\section*{Does a tuned range-separated hybrid give zero binding energy at infinite separation?}

I want the binding energy of carbon tetrafluoride and nitrogen, two gases in a dry-etch chamber, from an optimally tuned range-separated hybrid. I tune $\omega$ three times, for each molecule and for the pair, by requiring that minus the HOMO energy equal the ionisation energy $I$ from total energies. Must the binding energy go to zero when the molecules are far apart? If not, what is left over, and is there a model small enough to solve by hand?

\subsection*{Answer}

It need not go to zero. The pair and the isolated molecules are computed with different functionals, and the difference survives at any distance.

\textbf{The general statement.} Let $A$ and $B$ be neutral closed-shell fragments, infinitely far apart, and let the functional be additive at a common $\omega$: $E_{AB}(\omega)=E_A(\omega)+E_B(\omega)$. With tuned values $\omega_A$, $\omega_B$ and $\omega_{AB}$, the energy of the pair minus that of the fragments tends to
\begin{equation}
\Delta=\sum_{X=A,B}\left[E_X(\omega_{AB})-E_X(\omega_X)\right]
\simeq\sum_{X=A,B}\left.\frac{dE_X}{d\omega}\right|_{\omega_X}(\omega_{AB}-\omega_X),
\end{equation}
where the last form is first order in the shifts of $\omega$. The energy is stationary in the orbitals, so their response drops out of $dE_X/d\omega$. What remains is the explicit derivative of the exchange-correlation energy at fixed orbitals. Tuning imposes a condition on $I$ and the HOMO, not $dE_X/d\omega=0$, so this derivative need not vanish.

Suppose that one fragment, called $A$, has both the higher HOMO and the lower $I$ at every $\omega$, and that the hole of the cation sits wholly on one fragment. Then the tuning condition of the pair is the condition of $A$. If that has a single solution, $\omega_{AB}=\omega_A$, and the error comes from $B$ alone.

\textbf{The model.} I use atomic units. Each fragment has one fixed orbital holding two electrons, with density per electron proportional to $e^{-2k_X^2r^2}$. The distance between two such electrons is then distributed as $r^2e^{-k_X^2r^2}$. Splitting $1/r$ into $\mathrm{erf}(\omega r)/r$ and the remainder gives the self-repulsion and its long- and short-range parts:
\begin{equation}
U_X=\frac{2k_X}{\sqrt{\pi}},\qquad
L_X(\omega)=\frac{U_X\,\omega}{\sqrt{\omega^2+k_X^2}},\qquad
S_X(\omega)=U_X-L_X(\omega).
\end{equation}
With spin occupations $f_\sigma$ and $n=f_\uparrow+f_\downarrow$, the model functional is
\begin{equation}
E_X=-v_Xn+\frac{U_X}{2}n^2-\frac12\sum_\sigma\left[L_Xf_\sigma^2+c\,S_Xf_\sigma^{4/3}\right]
+\frac{R_X}{2}y^2-R_Xy(2-n).
\end{equation}
Here $-v_X$ is the one-electron energy. Long-range exchange is of Fock form. Short-range exchange is a local function of the site occupation, with strength $c$. The coordinate $y$ is a classical polarisation standing for the relaxation of the other electrons. Minimising over it gives $y=2-n$, so $y=0$ in the neutral fragment and $y=1$ in the cation.

\textbf{Tuning one fragment.} The HOMO energy is $\partial E_X/\partial f_\downarrow$ at full occupation (Janak's theorem), and $I_X$ is the energy after removing the spin-down electron minus the energy before:
\begin{equation}
-\varepsilon_X=v_X-U_X-\left(1-\frac{2c}{3}\right)S_X,\qquad
I_X=v_X-U_X-\frac{1-c}{2}S_X-\frac{R_X}{2}.
\end{equation}
Setting them equal gives
\begin{equation}
S_X(\omega_X)=\frac{R_X}{1-c/3},\qquad
\omega_X=k_X\frac{1-t_X}{\sqrt{t_X(2-t_X)}},\qquad
t_X=\frac{R_X}{(1-c/3)U_X}.
\end{equation}
Since $S_X$ falls steadily from $U_X$ to zero as $\omega$ grows, there is one solution when $0<t_X<1$.

\textbf{The leftover energy.} For the neutral fragment,
\begin{equation}
E_X(\omega)=-2v_X+U_X+(1-c)S_X(\omega).
\end{equation}
With $\omega_{AB}=\omega_A$ the term of $A$ cancels, and
\begin{equation}
\Delta=(1-c)\left[S_B(\omega_A)-S_B(\omega_B)\right]
=(1-c)\left[U_B\left(1-\frac{\omega_A}{\sqrt{\omega_A^2+k_B^2}}\right)-\frac{R_B}{1-c/3}\right].
\end{equation}
This is the complete limit in the model, with no expansion. The first-order statement needs the slope
\begin{equation}
\left.\frac{dE_B}{d\omega}\right|_{\omega_B}=-(1-c)\frac{U_Bk_B^2}{(\omega_B^2+k_B^2)^{3/2}}.
\end{equation}
The orbital is fixed and $y=0$ at every $\omega$, so this is the explicit derivative. For $c<1$ it is negative at every finite $\omega$: the energy has no stationary point that tuning could have found.

\textbf{Numbers.} All parameters are assumed. They describe two model fragments, not the two gases, and do not say which molecule plays the part of $A$. I take $c=0.9$ and, in atomic units:

\begin{center}
\begin{tabular}{lcc}
 & $A$ & $B$ \\
\hline
$k_X$ (assumed) & 0.5 & 0.7 \\
$v_X$ (assumed) & 1.02 & 1.43 \\
$R_X$ (assumed) & 0.19 & 0.24 \\
$U_X$ & 0.564 & 0.790 \\
tuned $\omega_X$ & 0.304 & 0.481 \\
$I_X$ at $\omega_X$ & 0.347 & 0.503
\end{tabular}
\end{center}

To check that $A$ controls the pair, note that $L_X$ grows with $k_X$. Hence $S_B-S_A\le U_B-U_A$ at every $\omega$, and
\begin{align}
(-\varepsilon_B)-(-\varepsilon_A)&\ge (v_B-U_B)-(v_A-U_A)-\left(1-\frac{2c}{3}\right)(U_B-U_A)=0.0941,\\
I_B-I_A&\ge (v_B-U_B)-(v_A-U_A)-\frac{R_B-R_A}{2}-\frac{1-c}{2}(U_B-U_A)=0.148.
\end{align}
Both bounds are positive, so $A$ has the higher HOMO and the lower $I$ whatever $\omega$ is. Therefore $\omega_{AB}=\omega_A=0.304$, while $B$ alone would have $\omega_B=0.481$.

The two results for the leftover energy are:

\begin{center}
\begin{tabular}{lcc}
 & hartree & meV \\
\hline
closed form & 0.0133 & 361 \\
first order & 0.0112 & 305
\end{tabular}
\end{center}

The first-order value is 84.3\% of the closed form. It is the smaller one because
\begin{equation}
\frac{d^2S_B}{d\omega^2}=\frac{3U_Bk_B^2\,\omega}{(\omega^2+k_B^2)^{5/2}}>0,
\end{equation}
so the tangent at $\omega_B$ lies below the curve at $\omega_A$.

The energy of neutral $B$ relative to its own tuned value, $E_B(\omega)-E_B(\omega_B)$, is plotted against $\omega$ for $c=0.9$, $k_B=0.7$ and $R_B=0.24$ in atomic units, together with its tangent at $\omega_B$. Moving from $\omega_B$ to the pair's value $\omega_A$ raises the curve from zero to the leftover $\Delta=361$ meV, while the tangent reaches only 305 meV.

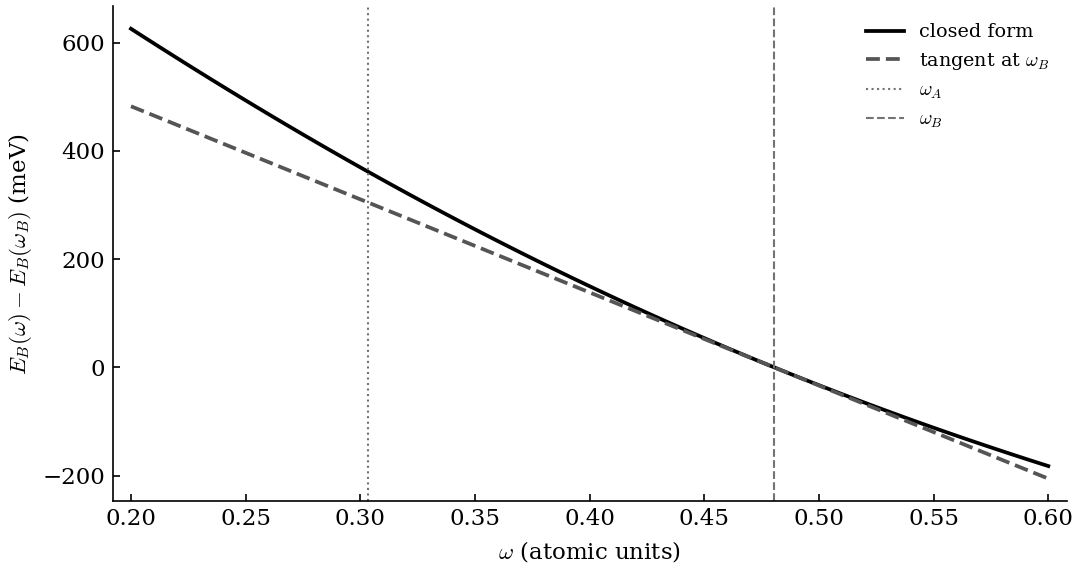

\textbf{What this means for your curve.} In the model the separated pair lies above the sum of its separately tuned fragments, although nothing acts between them. The sign follows from $c<1$ and $\omega_A<\omega_B$. The leftover vanishes if $c=1$, when the neutral energy does not depend on $\omega$, or if $\omega_A=\omega_B$.

For your molecules, under the additivity premise above, computing the pair and both fragments at one common $\omega$ gives
\begin{equation}
E_{AB}(\omega)-E_A(\omega)-E_B(\omega)=0
\end{equation}
at infinite separation. The price is that a common $\omega$ cannot satisfy both fragments' tuning conditions when their solutions differ.